\textbf{Lecturer:} These readings for a model GaN wire were made for this exercise and rounded as data are. Growth starts from \(L=0\) at \(t=0\). The initial rate is 0.035 \(\pm\) 0.002 nm/s. The length is \(L_1=\) 189 nm at \(t_1=\) 1800 s and \(L_2=\) 427 nm at \(t_2=\) 3600 s, each \(\pm\) 2 nm. The errors are independent standard errors, and the times carry none. Find the direct growth rate \(A\), the sidewall contribution \(B\) and the diffusion length \(\lambda\).

\textbf{Student:} What feeds the top?

\textbf{Lecturer:} Ga limits growth, and the radius \(R\) and the rate \(A>0\) are constant. Ga lands on the sidewall at \(J\) atoms per area and time, diffuses with coefficient \(D\) and desorbs after a mean time \(\tau\). With \(\lambda=\sqrt{D\tau}\), a reflecting base, a perfect sink at the top and a steady profile at each length, the adatom density \(n(z)\) obeys
\begin{equation}
Dn''-\frac{n}{\tau}+J=0,\qquad n'(0)=0,\quad n(L)=0,
\end{equation}
\begin{equation}
n=J\tau\left[1-\frac{\cosh(z/\lambda)}{\cosh(L/\lambda)}\right].
\end{equation}
The flux \(-Dn'(L)=J\lambda\tanh(L/\lambda)\) enters through the perimeter \(2\pi R\) and feeds the area \(\pi R^2\). With crystal volume \(\Omega\) per Ga atom,
\begin{equation}
\frac{dL}{dt}=A+B\tanh\frac{L}{\lambda},\qquad B=\frac{2\lambda\Omega J}{R}.
\end{equation}
Integration with \(x=L/\lambda\) and \(A\ne B\) gives
\begin{equation}
t=\frac{\lambda}{A^2-B^2}\left[Ax-B\ln\left(\cosh x+\frac{B}{A}\sinh x\right)\right].
\end{equation}

\textbf{Student:} But your late readings lie where \(\tanh\) has saturated. They can't know \(\lambda\).

\textbf{Lecturer:} The late rate \(V=A+B\) doesn't, but the length does. Put \(\rho=V/A\). For \(e^{-2x}\ll1\) the logarithm becomes \(x+\ln(\rho/2)\), so \(L=Vt-d\) with
\begin{equation}
d=\frac{\lambda B}{B-A}\ln\frac{\rho}{2},\qquad
\lambda=\frac{d\,(\rho-2)}{(\rho-1)\ln(\rho/2)}.
\end{equation}
The readings give \(V=(L_2-L_1)/(t_2-t_1)=\) 0.132 nm/s and \(d=Vt_1-L_1=\) 49 nm. The initial rate is \(A\), so \(B=V-A=\) 0.0972 nm/s and \(\lambda=\) 49.3 nm.

\textbf{Student:} That's circular: you assumed saturation before knowing \(\lambda\).

\textbf{Lecturer:} So test it. At \(L_1\), the full law's time differs from \(t_1\) by an amount which, multiplied by \(V\), is 0.017 nm. This is below the reading error, and the mismatch at \(L_2\) is smaller still.

Would half or twice this \(\lambda\) fit the two lengths as well? The plot shows the full law for all three diffusion lengths, with \(A=\) 0.035 nm/s and \(B=\) 0.0972 nm/s held fixed. The curves approach the same late slope but stay offset in length, and only the one for \(\lambda=\) 49.3 nm passes through both readings.

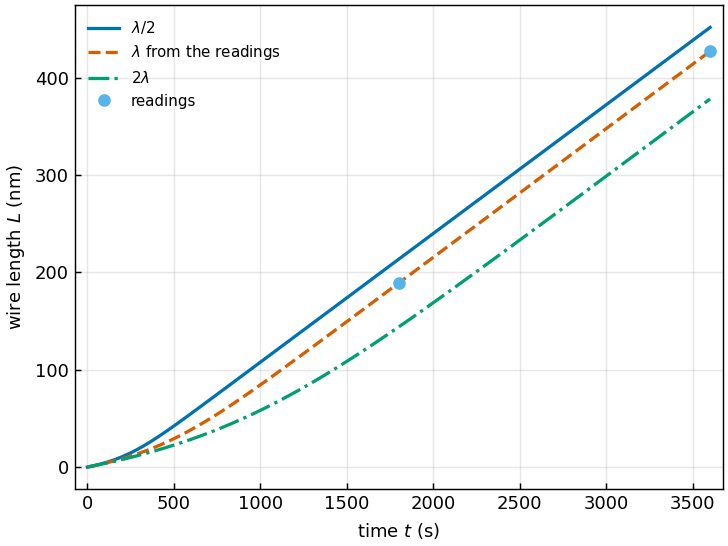

\textbf{Student:} Then I add the relative errors of \(d\) and \(V\) in quadrature.

\textbf{Lecturer:} No, both contain \(L_1\) and \(L_2\). Expand to first order in the readings themselves:
\begin{equation}
\frac{\delta\lambda}{\lambda}=\frac{\delta d}{d}+\varphi\left(\frac{\delta V}{V}-\frac{\delta A}{A}\right),\quad
\varphi=\frac{\rho}{\rho-2}-\frac{\rho}{\rho-1}-\frac{1}{\ln(\rho/2)}.
\end{equation}
Put \(\Delta t=t_2-t_1\), \(\delta V=(\delta L_2-\delta L_1)/\Delta t\) and \(\delta d=(t_1\delta L_2-t_2\delta L_1)/\Delta t\). Then
\begin{equation}
\frac{\sigma_\lambda^2}{\lambda^2}=\frac{\sigma_L^2}{\Delta t^2}\left[\left(\frac{t_2}{d}+\frac{\varphi}{V}\right)^2+\left(\frac{t_1}{d}+\frac{\varphi}{V}\right)^2\right]+\frac{\varphi^2\sigma_A^2}{A^2}.
\end{equation}
Here \(\varphi=\) −0.807. The terms from \(L_1\), \(L_2\) and \(A\) have square roots of 7.5, 3.4 and 4.6 percent. Likewise \(\sigma_B^2=2\sigma_L^2/\Delta t^2+\sigma_A^2\). Hence
\begin{itemize}
\item \(A=\) 0.035 \(\pm\) 0.002 nm/s
\item \(B=\) 0.0972 \(\pm\) 0.0025 nm/s
\item \(\lambda=\) 49.3 \(\pm\) 4.6 nm
\end{itemize}

\textbf{Student:} So which reading should I improve?

\textbf{Lecturer:} \(L_1\): its term is the largest.

\textbf{Student:} And where is the strong desorption?

\textbf{Lecturer:} In the fraction \(1-(\lambda/L)\tanh(L/\lambda)\) of sidewall Ga that never reaches the top. At \(L_2\) it is 88 percent.